In surface-enhanced Raman scattering, a metal cavity strengthens both the laser field at a molecule and the molecule's emission at the Stokes frequency. We ask which frequency sets the emission gain. In the two-factor model the total enhancement is $g_Lg_S$, where $g_L$ and $g_S$ are the cavity's intensity enhancements at the laser frequency $\omega_L$ and the Stokes frequency $\omega_L-\Omega$. The common "$E^4$" model uses the laser frequency twice and gives $g_L^2$. To find laser settings that separate them, we calculated both from a single Lorentzian resonance,

$$g(\omega)=\frac{G}{1+4(\omega-\omega_0)^2/\Gamma^2}.$$

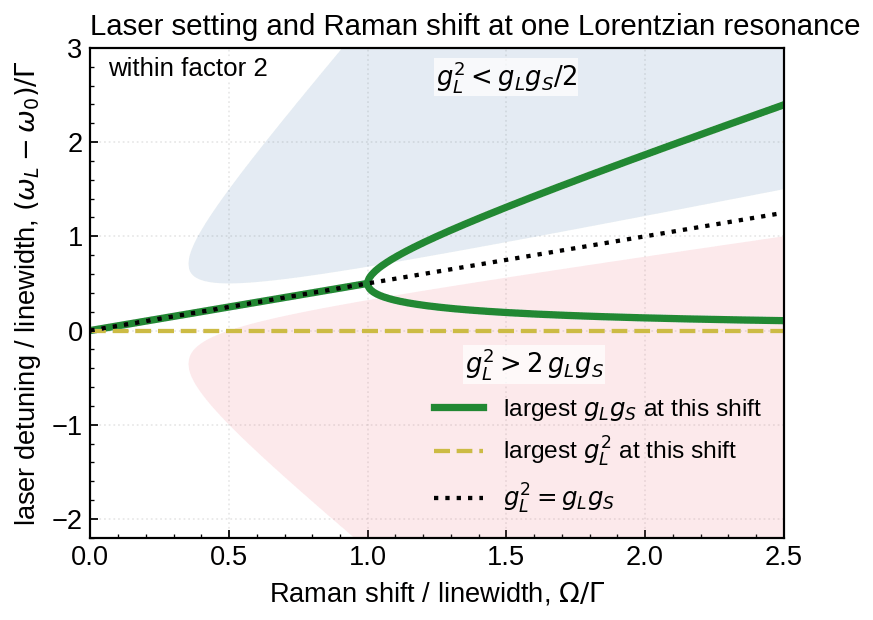

**Figure 1.** Predictions of the two models for a resonance of centre $\omega_0$, full width at half maximum $\Gamma$ and peak value $G$. Horizontal axis: Raman shift $\Omega$; vertical axis: laser detuning, both in linewidths. Green: laser settings that maximize $g_Lg_S$ at a given shift. Yellow dashes: settings that maximize $g_L^2$. Black dots: settings at which the models agree. In the pale red region $E^4$ exceeds the two-factor result by more than a factor of 2; in the pale blue region it is less than half of it. The model assumes one dominant Raman axis, detection back along the laser beam and a parallel analyser, so that the same function $g$ serves both frequencies.

The strongest signal is a poor place for the test. Up to the fork, the green line lies on the dotted one: laser and Stokes light sit equally far from the resonance, on opposite sides, and $g_L=g_S$. An experimenter who tunes for maximum signal there will find $E^4$ confirmed, whichever model is right. The choice of vibration matters too. For shifts to the left of the rounded tips of both coloured regions, no laser setting makes the models differ by more than a factor of 2.

We therefore propose a vibration with $\Omega=\Gamma/2$, measured at two laser settings. Setting A lies on the yellow line, with the laser on resonance. Setting B is the lowest point of the blue region, where the detuning equals the shift and the Stokes light is on resonance. In each case one frequency has the enhancement $G$ and the other has $G/(1+4\times0.5^2)=G/2$. The two-factor model predicts $G^2/2$ at both settings, hence a signal ratio A/B of 1. The $E^4$ model predicts $G^2$ at A and $G^2/4$ at B, a ratio of 4. The unknown peak value $G$ cancels. Little signal is lost: midway between A and B, on the green line, both factors are $G/1.25$ and their product is $0.64\,G^2$, so each test setting keeps $0.50/0.64=78\%$ of the maximum.

Each signal should be divided by that of the same molecules without the cavity, taken at the same laser setting. This removes the dependence of the free Raman signal on frequency. The line shape must also be checked, because for a skewed resonance the two-factor ratio becomes $g(\omega_0-\Omega)/g(\omega_0+\Omega)$, which need not be 1.

A second test works even for a skewed resonance. Take two vibrations with the same Raman axis, one well to the right of the fork and one with a shift much smaller than the linewidth, and divide the first enhancement by the second at each laser setting. In the $E^4$ model the shift plays no part, so this ratio is always 1. In the two-factor model the small-shift enhancement is close to $g_L^2$, and the ratio is close to $g_S/g_L$. It is below 1 with the laser at the cavity's peak, and above 1 with the laser one large shift higher, where the Stokes light is at the peak. For a large shift of $2\Gamma$, the Lorentzian gives 1/17 and 17. A skewed line changes these numbers, but still puts them on opposite sides of 1.